\section*{Density error from interpolating the potential to a new mesh}

\paragraph{The statement under comment.}
A mesh cell $0\le x\le h$ lies in the depleted part of an n-type semiconductor with ionised donor density $N$. The electrostatic potential $\psi$ is known at the two nodes, and a new mesh places a node at $x=h/2$. If the new node receives its potential by linear interpolation and keeps its electron quasi-Fermi potential, the Boltzmann electron density there is the true density multiplied by
\begin{equation}
R=\exp\!\left(-\frac{h^2}{8L^2}\right),\qquad L^2=\frac{\varepsilon kT}{q^2N}.
\label{result}
\end{equation}
Here $q>0$ is the elementary charge, $\varepsilon$ the absolute permittivity, $k$ Boltzmann's constant and $T$ the temperature. An electron has the potential energy $-q\psi$, so a higher potential attracts electrons.

\paragraph{At ``depleted'': what is put into Poisson's equation.}
The potential depends on $x$ alone, and $\varepsilon$, $T$ and $N$ are uniform in the cell. Depletion means here that the charge of mobile carriers is left out of the space charge, which is then $\rho=qN$. Gauss's law with the field $-\psi'$ reads $(-\varepsilon\psi')'=\rho$, hence
\begin{equation}
\psi''=-\frac{qN}{\varepsilon}.
\label{poisson}
\end{equation}
The electron density is still evaluated from the potential afterwards. Its feedback on $\rho$ is taken up in a later comment.

\paragraph{At ``known at the two nodes'': the true potential inside the cell.}
Write $\psi_0=\psi(0)$ and $\psi_1=\psi(h)$. Two integrations of \eqref{poisson} give
\begin{equation}
\psi(x)=\psi_0+Cx-\frac{qN}{2\varepsilon}x^2 .
\end{equation}
The condition at $x=h$ fixes the constant,
\begin{equation}
C=\frac{\psi_1-\psi_0}{h}+\frac{qNh}{2\varepsilon},
\end{equation}
and its insertion yields
\begin{equation}
\psi(x)=\psi_0+(\psi_1-\psi_0)\frac{x}{h}+\frac{qN}{2\varepsilon}\,x(h-x).
\label{parabola}
\end{equation}

\paragraph{At ``linear interpolation'': the potential error and its sign.}
The interpolant is the chord
\begin{equation}
\psi_I(x)=\psi_0+(\psi_1-\psi_0)\frac{x}{h}.
\end{equation}
Subtraction of \eqref{parabola} leaves
\begin{equation}
e(x)=\psi_I(x)-\psi(x)=-\frac{qN}{2\varepsilon}\,x(h-x),
\qquad
e\!\left(\tfrac h2\right)=-\frac{qNh^2}{8\varepsilon}.
\label{error}
\end{equation}
The sign follows from the positive donor charge: it makes $\psi$ concave, and the chord of a concave function lies below it. The node values have cancelled. A uniform field added to the cell changes $\psi$ and $\psi_I$ by the same linear function and leaves $e$ as it was, so the error is governed by the charge in the cell and not by the voltage across it.

\paragraph{At ``Boltzmann'': from a potential error to a density factor.}
With Boltzmann statistics the electron density is
\begin{equation}
n=n_i\exp\!\left[\frac{q(\psi-\varphi_n)}{kT}\right],
\label{boltzmann}
\end{equation}
where $\varphi_n$ is the electron quasi-Fermi potential and $n_i$ the intrinsic density. Both evaluations refer to the same point, temperature and material, so $n_i$ is common to them. With $\varphi_n$ also held fixed, the quotient is
\begin{equation}
\frac{n_I}{n}=\exp\!\left[\frac{q(\psi_I-\psi)}{kT}\right]
=\exp\!\left[\frac{q\,e(x)}{kT}\right].
\label{ratio}
\end{equation}
At the midpoint, \eqref{error} turns the exponent into
\begin{equation}
\frac{q}{kT}\left(-\frac{qNh^2}{8\varepsilon}\right)
=-\frac{h^2}{8}\,\frac{q^2N}{\varepsilon kT}
=-\frac{h^2}{8L^2},
\end{equation}
which is \eqref{result}. No expansion in small $h$ has been made. The length $L$ is the Debye length formed with the doping $N$, not with the local electron density: $N$ enters through the curvature of the potential.

\paragraph{At ``midpoint'': the other points of the cell.}
With $s=x/h$, equations \eqref{error} and \eqref{ratio} give
\begin{equation}
\frac{n_I}{n}=\exp\!\left[-\frac{s(1-s)}{2}\,\frac{h^2}{L^2}\right].
\label{profile}
\end{equation}
Since $s(1-s)=\tfrac14-(s-\tfrac12)^2$, the factor is smallest at the midpoint and equals one at both nodes. The mean of its logarithm over the cell follows from $\int_0^1 s(1-s)\,ds=\tfrac16$:
\begin{equation}
\int_0^1\ln\frac{n_I}{n}\,ds=-\frac{h^2}{12L^2}.
\end{equation}
This is two thirds of the logarithm at the midpoint.

\paragraph{At ``keeps its quasi-Fermi potential'': what if that is interpolated too?}
Let $\varphi_{n,I}$ be the interpolated quasi-Fermi potential. Then \eqref{boltzmann} gives
\begin{equation}
\frac{n_I}{n}=\exp\!\left[\frac{q}{kT}\bigl(\psi_I-\psi-\varphi_{n,I}+\varphi_n\bigr)\right].
\end{equation}
If $\varphi_n$ is constant or linear in the cell, linear interpolation reproduces it and \eqref{result} stands. In that case the exponent of \eqref{boltzmann} at the new node is the mean of the exponents at the old nodes, so that
\begin{equation}
n_I\!\left(\tfrac h2\right)=\sqrt{n_0n_1},
\qquad
n\!\left(\tfrac h2\right)=\sqrt{n_0n_1}\;\exp\!\left(\frac{h^2}{8L^2}\right),
\label{geometric}
\end{equation}
with $n_0$ and $n_1$ the node densities. Linear interpolation of the density itself is a different operation. Its value is
\begin{equation}
\frac{n_0+n_1}{2}=\sqrt{n_0n_1}\,\cosh\!\left(\tfrac12\ln\frac{n_1}{n_0}\right),
\end{equation}
and division by the true density in \eqref{geometric} gives
\begin{equation}
\frac{(n_0+n_1)/2}{n(h/2)}
=\exp\!\left(-\frac{h^2}{8L^2}\right)\cosh\!\left(\tfrac12\ln\frac{n_1}{n_0}\right).
\end{equation}
This quotient depends on the ratio of the node densities, and hence on the voltage across the cell. The factor \eqref{result} does not.

\paragraph{At ``density'': the same factor in the current.}
The electron current density is $J_n=-q\mu_n n\,\varphi_n'$ with mobility $\mu_n$. If $\mu_n$ and the function $\varphi_n(x)$ are held fixed, $J_n$ acquires the factor \eqref{profile}. Suppose that the true state carries a constant nonzero $J_n$. The interpolated state then carries $J_n$ at the nodes and $RJ_n$ at the midpoint, so it violates the steady continuity equation without recombination. The transferred state is therefore a starting guess for a new solution, not a solution.

\paragraph{At ``electron'': the hole density moves the other way.}
For holes, $p=n_i\exp[q(\varphi_p-\psi)/kT]$ with hole quasi-Fermi potential $\varphi_p$. At fixed $\varphi_p$ the potential error enters with the opposite sign, and the midpoint hole density is multiplied by $1/R$. The product $np$ at the new node keeps its true value.

\paragraph{At ``known'': are the node values of a discrete solution true values?}
The derivation takes $\psi_0$ and $\psi_1$ as exact. For the charge in \eqref{poisson} the box scheme supplies such values. At node $x_i$, with spacing $a$ to the left and $b$ to the right, it demands
\begin{equation}
\frac{\psi_{i+1}-\psi_i}{b}-\frac{\psi_i-\psi_{i-1}}{a}
=-\frac{qN}{\varepsilon}\,\frac{a+b}{2}.
\label{box}
\end{equation}
A linear function contributes zero to the left side. For the quadratic part $-qNx^2/(2\varepsilon)$ the two difference quotients are
\begin{equation}
-\frac{qN}{2\varepsilon}(2x_i+b)
\quad\text{and}\quad
-\frac{qN}{2\varepsilon}(2x_i-a),
\end{equation}
and their difference is the right side of \eqref{box}. The true potential thus satisfies the discrete equations on any spacing. It is also their one solution for given end values: the difference of two solutions has the same slope in every cell and vanishes at both ends, so it is zero. With exact end values, the error \eqref{error} therefore arises in the transfer between meshes and not in the solution on the old mesh.

\paragraph{At ``depleted'' again: electrons in the space charge.}
Now let the charge be $\rho=q(N-n)$, with hole charge still left out and the node values still exact. A weighted integral replaces the parabola. Take
\begin{equation}
K(x)=\tfrac12\min(x,\,h-x),\qquad \int_0^hK\,dx=\frac{h^2}{8}.
\end{equation}
Integration by parts on the two halves of the cell gives
\begin{align}
\int_0^{h/2}\frac x2\,\psi''\,dx
&=\frac h4\,\psi'\!\left(\tfrac h2\right)-\frac12\left[\psi\!\left(\tfrac h2\right)-\psi_0\right],\\
\int_{h/2}^{h}\frac{h-x}{2}\,\psi''\,dx
&=-\frac h4\,\psi'\!\left(\tfrac h2\right)+\frac12\left[\psi_1-\psi\!\left(\tfrac h2\right)\right].
\end{align}
In the sum the slopes cancel, and what remains is the interpolation error:
\begin{equation}
\int_0^hK\,\psi''\,dx=\frac{\psi_0+\psi_1}{2}-\psi\!\left(\tfrac h2\right)=e\!\left(\tfrac h2\right).
\label{kernel}
\end{equation}
With $\psi''=-q(N-n)/\varepsilon$ this becomes
\begin{equation}
\ln\frac{n_I(h/2)}{n(h/2)}=-\frac{1}{L^2}\int_0^hK\left(1-\frac nN\right)dx .
\end{equation}
Let the true density obey $0\le n\le\eta N$ throughout the cell, with $\eta\le1$. Because $K\ge0$, the density factor is enclosed by
\begin{equation}
\exp\!\left(-\frac{h^2}{8L^2}\right)\le\frac{n_I(h/2)}{n(h/2)}
\le\exp\!\left[-(1-\eta)\frac{h^2}{8L^2}\right].
\label{bounds}
\end{equation}
Mobile electrons weaken the curvature and bring the factor closer to one. The limit $\eta\to0$ recovers \eqref{result}.

\paragraph{At ``linear'': a correction for the new node.}
Equation \eqref{error} also states what the chord lacks. In the fully depleted cell the assignment
\begin{equation}
\psi\!\left(\tfrac h2\right)=\frac{\psi_0+\psi_1}{2}+\frac{qNh^2}{8\varepsilon}
\label{repair}
\end{equation}
restores the true potential, and at fixed $\varphi_n$ the true density. The box equation \eqref{box} with $a=b=h/2$ confirms it: its left side is $(2/h)[\psi_0+\psi_1-2\psi(h/2)]$, which \eqref{repair} makes equal to $-qNh/(2\varepsilon)$, as required. The uncorrected chord makes the left side zero, so its residual corresponds to the whole donor charge of the box.

\paragraph{At ``$h^2$'': what refinement does.}
Once the midpoint has its true value, each new cell has width $h/2$. A further interpolation at its midpoint has the exponent $-h^2/(32L^2)$ and the factor $R^{1/4}$. If the midpoint keeps its chord value, a further linear interpolation returns points of the same chord, and \eqref{profile} with the old $h$ still applies. The gain thus comes from solving or correcting on the finer mesh, not from adding points. To keep the relative density loss $1-R$ at or below a tolerance $\tau$, with $0<\tau<1$, solve $R\ge1-\tau$ for the width of the cell from which one interpolates:
\begin{equation}
h\le L\sqrt{-8\ln(1-\tau)} .
\label{width}
\end{equation}

\paragraph{Numerical illustration: a model of a 4H-SiC drift region.}
The donor density is 10¹⁵ cm$^{-3}$, taken as fully ionised, and the temperature is 500 K. The model has a scalar relative permittivity with the assumed value 10, so the results below are those of the model. The old cell is 500 nm wide and lies in the depleted region. The thermal voltage and the length $L$ are
\begin{equation}
\frac{kT}{q}=43.1\ \text{mV},\qquad L=154\ \text{nm}.
\end{equation}
By \eqref{error} the chord lies below the true midpoint potential by 56.5 mV. Division by the thermal voltage gives the exponent and the density factor:
\begin{equation}
\frac{h^2}{8L^2}=1.31,\qquad R=0.269.
\end{equation}
The interpolated node thus lacks 73.1 per cent of its true electron density. If electrons are kept in the space charge and their density in the cell is assumed not to exceed 0.01 of the doping, \eqref{bounds} places the factor between 0.269 and 0.273. For a density loss of at most 5 per cent, \eqref{width} requires an old cell no wider than 98.8 nm.

The density factor $R$ at the midpoint is plotted against the width $h$ of the old cell, with the donor density held at 10¹⁵ cm$^{-3}$, the temperature at 500 K and the relative permittivity at 10. The curve starts flat at one and meets the tolerated value $1-\tau=0.95$ at the width limit of 98.8 nm. At the old cell's width of 500 nm it has fallen far below this value.

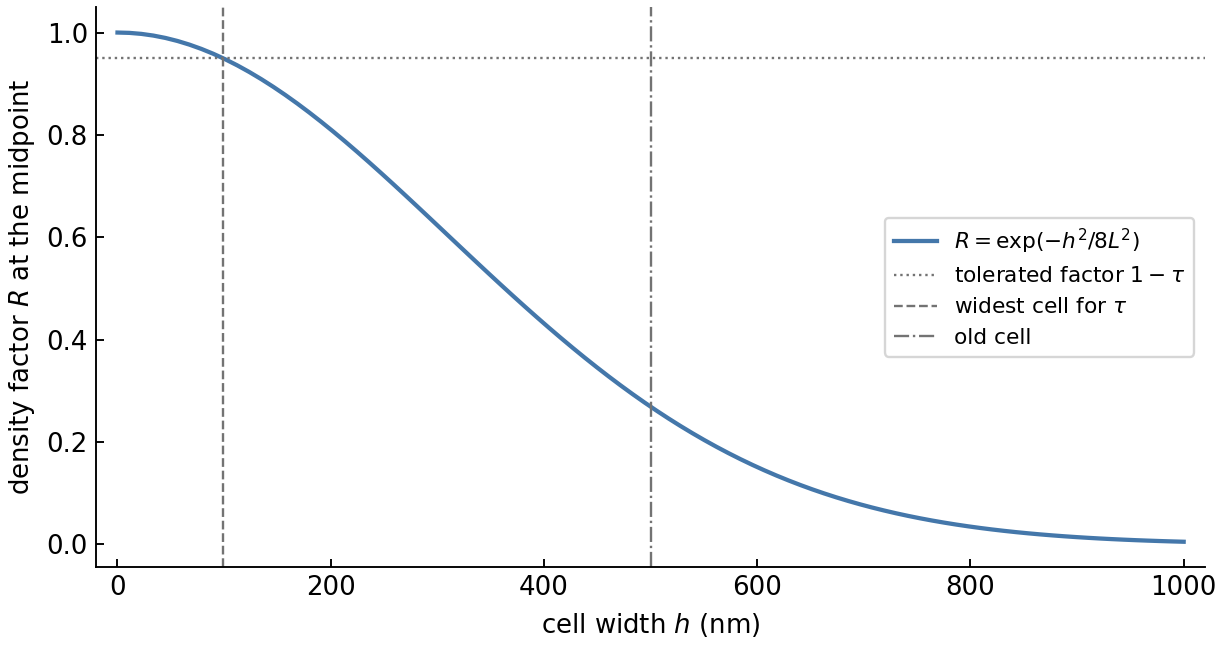

